# Solute activity threshold for forming manganese silicate

## The statement and its conventions

**The claim.** A copper alloy containing dissolved manganese and silicon touches silica at fixed temperature $T$ and fixed pressure. The reaction

$$2\,\mathrm{Mn}+2\,\mathrm{SiO_2}\rightarrow \mathrm{Mn_2SiO_4}+\mathrm{Si} \tag{1}$$

takes its manganese from the alloy and returns its silicon to the alloy. With both oxides as pure solids, formation of the silicate requires

$$a_{\rm Mn}>a_{\rm th}\equiv a_{\rm Si}^{1/2}\exp\!\left(\frac{\Delta G^\circ}{2RT}\right), \tag{2}$$

where $a_{\rm Mn}$ and $a_{\rm Si}$ are the activities in the alloy and $R$ is the gas constant.

**What the standard states are.** Manganese and silicon are referred to their pure solids at the temperature and pressure of the alloy. Each oxide is referred to the pure solid that takes part in the reaction. With the labels "ox" for SiO₂ and "sil" for Mn₂SiO₄, and molar Gibbs energies $\mu_i^\circ$,

$$\Delta G^\circ=\mu^\circ_{\rm sil}+\mu^\circ_{\rm Si}-2\mu^\circ_{\rm Mn}-2\mu^\circ_{\rm ox}. \tag{3}$$

This energy is counted per mole of silicate, and therefore per two moles of manganese. It is negative when reaction (1) is favoured among the four pure solids.

**Why silicon has to be released.** Take the two oxides to hold all the oxygen, with no supply from outside. Let $\nu_i$ be the change in the amount of species $i$ per unit of silicate formed, so that $\nu_{\rm sil}=1$. Conservation of manganese, oxygen and silicon reads

$$\nu_{\rm Mn}+2=0,\qquad 2\nu_{\rm ox}+4=0,\qquad \nu_{\rm Si}+\nu_{\rm ox}+1=0 .$$

The unique solution is $\nu_{\rm Mn}=-2$, $\nu_{\rm ox}=-2$, $\nu_{\rm Si}=1$. Four oxygen atoms must come from two units of silica, and the silicate has room for one of their two silicon atoms. The other enters the alloy.

## First derivation: the slope of the Gibbs energy

**One variable describes the change.** Let $\xi$ be the number of moles of silicate formed. The amounts $n_i$ change by

$$dn_{\rm Mn}=-2\,d\xi,\quad dn_{\rm ox}=-2\,d\xi,\quad dn_{\rm sil}=d\xi,\quad dn_{\rm Si}=d\xi,\quad dn_{\rm Cu}=0 .$$

At fixed temperature and pressure, the total Gibbs energy of alloy and oxides changes by $dG=\sum_i\mu_i\,dn_i$, with $\mu_i$ the chemical potentials. Hence

$$\frac{dG}{d\xi}=\mu_{\rm sil}+\mu_{\rm Si}-2\mu_{\rm Mn}-2\mu_{\rm ox}. \tag{4}$$

**Where the copper went.** The chemical potential of copper changes as the alloy changes composition, but it multiplies $dn_{\rm Cu}=0$. Differentiating $G=\sum_i n_i\mu_i$ also produces the terms $\sum_i n_i\,d\mu_i$, and these sum to zero in each phase by the Gibbs–Duhem relation at fixed temperature and pressure. Copper therefore enters Eq. (4) through its effect on $\mu_{\rm Mn}$ and $\mu_{\rm Si}$, and has no term of its own.

**Why the oxides carry no activity.** The activity is defined by

$$\mu_i=\mu_i^\circ+RT\ln a_i . \tag{5}$$

A pure bulk solid has a Gibbs energy proportional to its amount. Its chemical potential is then $\mu_i^\circ$ whatever amount is present, and its activity is 1. Inserting Eq. (5) in Eq. (4), with $a_{\rm ox}=a_{\rm sil}=1$, and collecting the standard terms by Eq. (3) gives

$$\frac{dG}{d\xi}=\Delta G^\circ+RT\ln\frac{a_{\rm Si}}{a_{\rm Mn}^2}. \tag{6}$$

**The inequality and its direction.** By the second law, a spontaneous change at fixed temperature and pressure, with no work other than that of expansion, lowers $G$. Formation means $d\xi>0$, so it requires $dG/d\xi<0$:

$$\ln\frac{a_{\rm Mn}^2}{a_{\rm Si}}>\frac{\Delta G^\circ}{RT}
\quad\Longleftrightarrow\quad
a_{\rm Mn}^2>a_{\rm Si}\exp\!\left(\frac{\Delta G^\circ}{RT}\right).$$

Activities are positive and the square root is an increasing function, so taking the root preserves the inequality and gives Eq. (2). The power $1/2$ on $a_{\rm Si}$ and the 2 in the exponent have the same origin: two manganese atoms are spent for each silicon atom released.

**What happens on the other side.** In terms of the threshold, Eq. (6) is

$$\frac{dG}{d\xi}=-2RT\ln\frac{a_{\rm Mn}}{a_{\rm th}} . \tag{7}$$

At $a_{\rm Mn}=a_{\rm th}$ the alloy and both oxides are in equilibrium. Below the threshold, $G$ falls when existing silicate reacts with dissolved silicon to give back silica and manganese. If no silicate is present, $\xi$ cannot decrease, and the system stays at $\xi=0$.

**The choice of reference does not move the boundary.** Shift the two solute standard potentials by $\delta_{\rm Mn}$ and $\delta_{\rm Si}$. By Eq. (5) each activity is multiplied by $e^{-\delta_i/RT}$, and by Eq. (3) $\Delta G^\circ$ gains $\delta_{\rm Si}-2\delta_{\rm Mn}$. The factors containing $\delta_{\rm Si}$ cancel in $a_{\rm th}$, and both sides of Eq. (2) are multiplied by $e^{-\delta_{\rm Mn}/RT}$. The same alloys pass the test, provided the activities and $\Delta G^\circ$ refer to the same standard states.

## Second derivation: counting arrangements

**The model replaces chemical potentials by weights.** Place $N_{\rm Cu}$ copper, $N_{\rm Mn}$ manganese and $N_{\rm Si}$ silicon atoms on $N=N_{\rm Cu}+N_{\rm Mn}+N_{\rm Si}$ lattice sites, one atom to a site. Each atom contributes a free energy $g_{\rm Cu}$, $g^*_{\rm Mn}$ or $g^*_{\rm Si}$, taken to be independent of composition and arrangement. These energies include vibrational, electronic and pressure–volume terms, but no entropy of mixing. Each formula unit of oxide contributes $g^\circ_{\rm ox}$ or $g^\circ_{\rm sil}$, and the pure oxides add no mixing factor.

After $j$ events of reaction (1), every arrangement of the alloy has the same free energy,

$$E_j=N_{\rm Cu}g_{\rm Cu}+N_{\rm Mn}g^*_{\rm Mn}+N_{\rm Si}g^*_{\rm Si}+N_{\rm ox}g^\circ_{\rm ox}+N_{\rm sil}g^\circ_{\rm sil},$$

with all numbers evaluated at that $j$. By Boltzmann's distribution, the equilibrium probability of $j$ is proportional to

$$W_j=\frac{N!}{N_{\rm Cu}!\,N_{\rm Mn}!\,N_{\rm Si}!}\;e^{-E_j/k_BT}, \tag{8}$$

where $k_B$ is Boltzmann's constant.

**One more event removes a site.** The step from $j$ to $j+1$ takes two manganese atoms out of the alloy and puts one silicon atom in, so $N$ falls by one. The factorials in Eq. (8) change by the factors

$$\frac{(N-1)!}{N!}=\frac1N,\qquad
\frac{N_{\rm Mn}!}{(N_{\rm Mn}-2)!}=N_{\rm Mn}(N_{\rm Mn}-1),\qquad
\frac{N_{\rm Si}!}{(N_{\rm Si}+1)!}=\frac1{N_{\rm Si}+1}.$$

The free energy changes by $\Delta g^*=g^\circ_{\rm sil}+g^*_{\rm Si}-2g^*_{\rm Mn}-2g^\circ_{\rm ox}$. With $\kappa=e^{\Delta g^*/k_BT}$, the ratio of successive weights is

$$r_j\equiv\frac{W_{j+1}}{W_j}=\frac{N_{\rm Mn}(N_{\rm Mn}-1)}{\kappa\,N\,(N_{\rm Si}+1)} . \tag{9}$$

The numerator counts ordered pairs of manganese atoms that can be removed. The factor $N_{\rm Si}+1$ counts the silicon atoms that the reverse event can choose from.

**Why one ratio decides the matter.** For $N_{\rm Mn}\ge4$, Eq. (9) gives

$$\frac{r_{j+1}}{r_j}=\frac{(N_{\rm Mn}-2)N}{N_{\rm Mn}(N-1)}\cdot\frac{N_{\rm Mn}-3}{N_{\rm Mn}-1}\cdot\frac{N_{\rm Si}+1}{N_{\rm Si}+2}.$$

The first factor is below 1 because $N_{\rm Mn}<2N$, and each of the other two has a numerator smaller than its denominator. Thus $r_j$ decreases with $j$, and the weights have a single peak. If $r_0>1$, the most probable state contains silicate. If $r_0<1$, every weight is smaller than the one before, and the most probable state is $j=0$.

**Activity obtained by counting.** Consider a separate move, in which one manganese atom leaves the alloy and joins pure solid manganese, where its free energy is $g^\circ_{\rm Mn}$. The number of arrangements is multiplied by the atomic fraction $x_{\rm Mn}=N_{\rm Mn}/N$, and the Boltzmann factor by $e^{(g^*_{\rm Mn}-g^\circ_{\rm Mn})/k_BT}$. The same reasoning holds for silicon. Define the activity as the ratio of the weight after this move to the weight before it:

$$a_i=\gamma_ix_i,\qquad \gamma_i=\exp\!\left(\frac{g^*_i-g^\circ_i}{k_BT}\right). \tag{10}$$

This is Henry's law with constant coefficients $\gamma_i$. A weight equals $e^{-G/k_BT}$, with $G$ the Gibbs energy including mixing, so the ratio also equals $e^{(\mu_i-\mu_i^\circ)/RT}$. The counted activity is therefore the quantity that appears in Eq. (2).

**From dissolved atoms to pure standards.** Substitute $g_i^*=g_i^\circ+k_BT\ln\gamma_i$ in $\Delta g^*$. The four pure-solid terms add up to $\Delta G^\circ/N_A$, where $N_A$ is Avogadro's constant and $R=N_Ak_B$. Then

$$\kappa=\frac{\gamma_{\rm Si}}{\gamma_{\rm Mn}^2}\exp\!\left(\frac{\Delta G^\circ}{RT}\right). \tag{11}$$

**The large-number limit.** Let all numbers of atoms grow at fixed, nonzero atomic fractions. Then $N_{\rm Mn}(N_{\rm Mn}-1)/[N(N_{\rm Si}+1)]$ tends to $x_{\rm Mn}^2/x_{\rm Si}$; the factor $1/N$ from the lost site makes this limit independent of size. Equations (9) to (11) give

$$r\to\frac{x_{\rm Mn}^2}{\kappa\,x_{\rm Si}}=\frac{a_{\rm Mn}^2}{a_{\rm Si}}\exp\!\left(-\frac{\Delta G^\circ}{RT}\right)=\left(\frac{a_{\rm Mn}}{a_{\rm th}}\right)^2 . \tag{12}$$

The condition $r>1$ is Eq. (2).

**Why a probability gives a sharp threshold.** For large numbers, $\ln r=2\ln N_{\rm Mn}-\ln N_{\rm Si}-\ln N-\ln\kappa$. The three numbers change by $-2$, $+1$ and $-1$ per event, so

$$\frac{d\ln r}{dj}=-\left(\frac4{N_{\rm Mn}}+\frac1{N_{\rm Si}}-\frac1N\right)\equiv-\frac1{\sigma^2}. \tag{13}$$

Near an interior peak at $j^*$, where $\ln r=0$, summing $\ln r$ over successive events gives $W_j\propto\exp[-(j-j^*)^2/2\sigma^2]$ to leading order in $1/N$. At fixed composition $\sigma^2$ is proportional to $N$. The spread of $j/N$ therefore vanishes as $N^{-1/2}$, and the most probable extent becomes the equilibrium extent.

## Reading the threshold

**The size of the factors.** Take a Cu–Mn alloy at 400 °C, that is 673.15 K, with a silicon activity of 0.001. Then $RT$ is 5.60 kJ/mol and $a_{\rm Si}^{1/2}$ is 0.0316. The threshold rises tenfold when the silicon activity rises a hundredfold, or when $\Delta G^\circ$ rises by $2RT\ln10$, which is 25.8 kJ/mol.

**A model alloy.** Assume Henry's law with $\gamma_{\rm Mn}$ = 5 and $\gamma_{\rm Si}$ = 0.1, and assume a manganese fraction of 0.06. The manganese activity is then 0.30, and the stated silicon activity corresponds to a silicon fraction of 0.010. The values of $\Delta G^\circ$ in the table are also assumed, so the results that follow belong to this model system. The last column is Eq. (2) solved for the silicon activity at which the driving force vanishes, $a_{\rm Si}^{\rm stop}=a_{\rm Mn}^2e^{-\Delta G^\circ/RT}$.

| Assumed $\Delta G^\circ$ (kJ/mol) | $a_{\rm th}$ at $a_{\rm Si}$ = 0.001 | $a_{\rm Si}^{\rm stop}$ at the model's $a_{\rm Mn}$ |
|---|---|---|
| −20 | 0.00530 | 3.21 |
| 20 | 0.189 | 0.00253 |
| 40 | 1.13 | 7.09 × 10⁻⁵ |
| 80 | 40.2 | 5.58 × 10⁻⁸ |

The model alloy exceeds the threshold in the first two rows. The second row shows that a positive $\Delta G^\circ$ does not forbid formation: a low silicon activity makes the logarithm in Eq. (6) negative enough to outweigh it.

**A threshold above 1.** If $a_{\rm Mn}>1$, moving manganese from the alloy to its pure solid lowers $G$ by $RT\ln a_{\rm Mn}$ per mole. An alloy stable against that precipitation has $a_{\rm Mn}\le1$. It can satisfy Eq. (2) only if $a_{\rm th}<1$, that is, if

$$\Delta G^\circ<-RT\ln a_{\rm Si}. \tag{14}$$

At the stated temperature and silicon activity this bound is 38.7 kJ/mol. The last two rows exceed it, so in those cases no such alloy forms the silicate until its silicon activity is lowered.

**A stopping activity above 1.** If silicon is free to precipitate, the same argument limits $a_{\rm Si}$ to 1, and the threshold cannot exceed $e^{\Delta G^\circ/2RT}$. In the first row this cap is 0.168, which lies below the model's manganese activity. Released silicon cannot stop the reaction in that case for as long as the manganese activity stays above the cap.

## How released silicon stops the reaction

**The balance in a closed film.** Let the alloy obey Eq. (10), stay uniform and keep all released silicon in solution, with silica in excess. It starts with $n_0$ moles of atoms and with manganese and silicon fractions $m$ and $s$. For $y=\xi/n_0$,

$$x_{\rm Mn}=\frac{m-2y}{1-y},\qquad x_{\rm Si}=\frac{s+y}{1-y}.$$

Equations (6) and (11) become

$$\frac{dG}{d\xi}=RT\ln\frac{\kappa\,(s+y)(1-y)}{(m-2y)^2}. \tag{15}$$

With $n=n_0(1-y)$ the current amount of alloy, a second derivative gives

$$\frac{d^2G}{d\xi^2}=RT\left(\frac4{n_{\rm Mn}}+\frac1{n_{\rm Si}}-\frac1n\right)>0, \tag{16}$$

because $n_{\rm Si}<n$. The slope rises steadily and diverges to $+\infty$ as $y\to m/2$. A reaction that starts must therefore stop at a single extent, with manganese still in solution.

**The stopping point.** Setting Eq. (15) to zero gives $(m-2y)^2=\kappa(s+y)(1-y)$, or

$$(4+\kappa)y^2-By+C=0,\qquad B=4m+\kappa(1-s),\qquad C=m^2-\kappa s .$$

The condition $C>0$ is Eq. (2) for the initial alloy. When it holds, the quadratic is positive at $y=0$ and negative at $y=m/2$, so the physical solution is the smaller root:

$$y^*=\frac{2C}{B+\sqrt{B^2-4(4+\kappa)C}} . \tag{17}$$

**The model's numbers.** For the assumed $\Delta G^\circ$ of 20 kJ/mol, $\kappa$ is 0.143 and $y^*$ is 0.00611. The reaction consumes 20.4 % of the manganese. The silicon activity rises from 0.001 to 0.00162, which lifts the threshold from 0.189 to 0.240; the manganese activity falls to this same value.

The initial driving force $-dG/d\xi$ is 5.18 kJ/mol. By Eq. (6), the rise in silicon activity removes 2.70 kJ/mol of it, and the fall in manganese activity removes the remaining 2.48 kJ/mol.

**The same film with a silicon sink.** Let a reservoir take up silicon so that $x_{\rm Si}$ stays at $s$. Copper and manganese together amount to $n_0(1-s-2y)$ and make up a fraction $1-s$ of the alloy, so $x_{\rm Mn}=(m-2y)(1-s)/(1-s-2y)$. The reaction stops when this reaches $x_{\rm th}=a_{\rm th}/\gamma_{\rm Mn}$, at

$$y_{\rm sink}=\frac{(1-s)(m-x_{\rm th})}{2(1-s-x_{\rm th})}. \tag{18}$$

The model now consumes 38.5 % of its manganese, more than the closed film does.

**From extent to barrier thickness.** A flat film of initial thickness $d$ and molar volume $V_{\rm alloy}$ holds $d/V_{\rm alloy}$ moles per unit area. A uniform silicate layer of molar volume $V_{\rm sil}$ then has thickness $h=y\,d\,V_{\rm sil}/V_{\rm alloy}$. Assume $d$ = 50 nm, $V_{\rm alloy}$ = 7 cm³/mol and $V_{\rm sil}$ = 50 cm³/mol. The model gives 2.18 nm in the closed film and 4.13 nm with the sink, against 10.7 nm if all the manganese were converted.

**An alloy that starts without silicon.** For $s=0$ the threshold is zero and $C=m^2>0$, so the reaction starts for any finite $\Delta G^\circ$. The stopping condition gives $\kappa y^*(1-y^*)<m^2$, and with $y^*<m/2$ this yields

$$y^*<\frac{m^2}{\kappa\,(1-m/2)} .$$

The bound falls exponentially with $\Delta G^\circ$. For the assumed value of 80 kJ/mol, Eq. (17) with $s=0$ gives a consumed manganese fraction of 1.86 × 10⁻⁵. The silicon made by the reaction is enough to stop it at that point.

A tail that never reaches zero sets the silicon-free film apart in the plot of consumed manganese against $\Delta G^\circ$, drawn from Eqs. (17) and (18) for the model alloy with $m$ = 0.06 at 400 °C. With $s$ = 0.010, consumption ends at 25.2 kJ/mol, where the threshold equals the initial manganese activity. The sink increases the amount consumed below this value but does not move the cutoff.

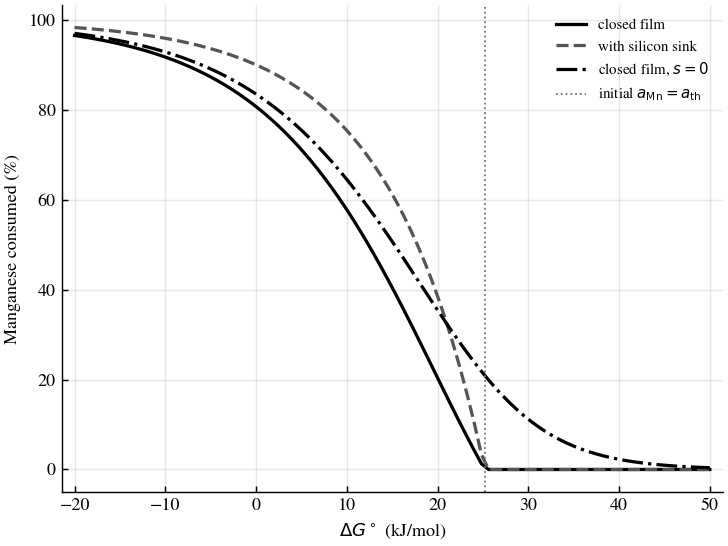

**The two routes on one sample.** Return to $\Delta G^\circ$ = 20 kJ/mol and the original composition, in an assumed sample of 10000 atoms. Summing the weights (8) over all allowed $j$ gives a mean of 61.0 events and a standard deviation of 8.3. Equation (17) predicts 61.1 events, and Eq. (13), evaluated at that extent, gives a width of 8.3.

## What each route assumes

**Premises common to both.**

- Temperature and pressure are fixed, and the alloy has one uniform composition, so the activities at the oxide are those of the whole alloy.
- Both oxides are pure and stoichiometric, with free energies proportional to their amounts. Interface and strain energies are set to zero. A constant extra energy $w$ per mole of silicate would add to Eq. (3) and multiply the threshold by $e^{w/2RT}$.
- Oxygen passes from silica to silicate and has no other source or sink. This premise fixes the one silicon atom released per two manganese atoms, and with it the power $1/2$.
- Reaction (1) is the sole reaction allowed. Equation (2) compares the silicate with silica and the alloy, and does not rank it against other compounds.
- Neither route contains a rate. Each gives the direction of change and its end point, and no time for reaching it.

**Premises of the first route.** It takes the amounts as continuous, the Gibbs energy as extensive and differentiable, and the second law as the criterion of direction. It needs no model of the solution: Eq. (5) is a definition, so Eq. (2) holds for interacting solutes and for activity coefficients that depend on composition. In return, the activities must be supplied from elsewhere. The curvature (16) and the extents (17) and (18) use Henry's law as an added premise.

**Premises of the second route.** It takes Boltzmann's distribution, a substitutional lattice without vacancies, and free energies per atom that do not depend on neighbours. From these it derives Henry's law, the coefficients $\gamma_i$, the single peak and its width. It needs large numbers of manganese and silicon atoms to pass from Eq. (9) to Eq. (12), while Eq. (9) itself holds for a finite sample. For a sample with no silicon, Eq. (9) requires $N_{\rm Mn}(N_{\rm Mn}-1)>\kappa N$ for the first event to be favoured, because the first released atom already has a nonzero concentration. At fixed manganese fraction the left side grows as $N^2$ and the right side as $N$, so a large enough sample meets this condition, in agreement with the zero threshold that Eq. (2) gives for $a_{\rm Si}=0$.